An atom's displacement $\Delta$ between two stored structures is known only up to a lattice vector. In a planar cell with equal sides $\ell$ at $60^\circ$, a common recipe rounds the fractional components $f_1$, $f_2$ into $[-\tfrac12,\tfrac12]$. It therefore leaves every $\Delta$ in the shaded region unchanged. Compare three candidates for the atom's move: $\Delta$, $\Delta-a_1$ and $\Delta-a_2$.

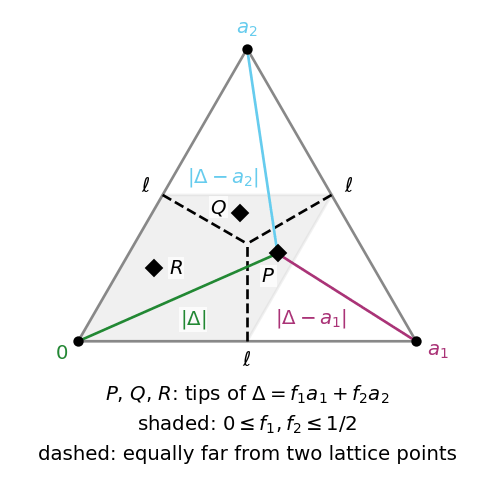

**Exercise**

1. Which candidate is shortest for each of $P$, $Q$ and $R$?
2. By what factor is the recipe's vector too long at $P$?
3. On what fraction of the shaded area does the recipe give the shortest vector?

**Solution**

1. Each candidate's length is the distance from the tip to one corner. The dashed lines divide the triangle into three regions, each nearest to its own corner. Hence $R$ keeps $\Delta$, $P$ needs $\Delta-a_1$, and $Q$ needs $\Delta-a_2$.

2. Measured against the side $\ell$, the green line is about $0.65\,\ell$ and the purple one about $0.49\,\ell$. The factor is $0.65/0.49\approx1.3$.

3. By symmetry, the region nearest to $0$ is one third of the triangle, and it lies wholly inside the shading. The shaded parallelogram covers half the triangle. The fraction is $(1/3)/(1/2)=2/3$: for the rest, rounding each component separately misses the nearest image.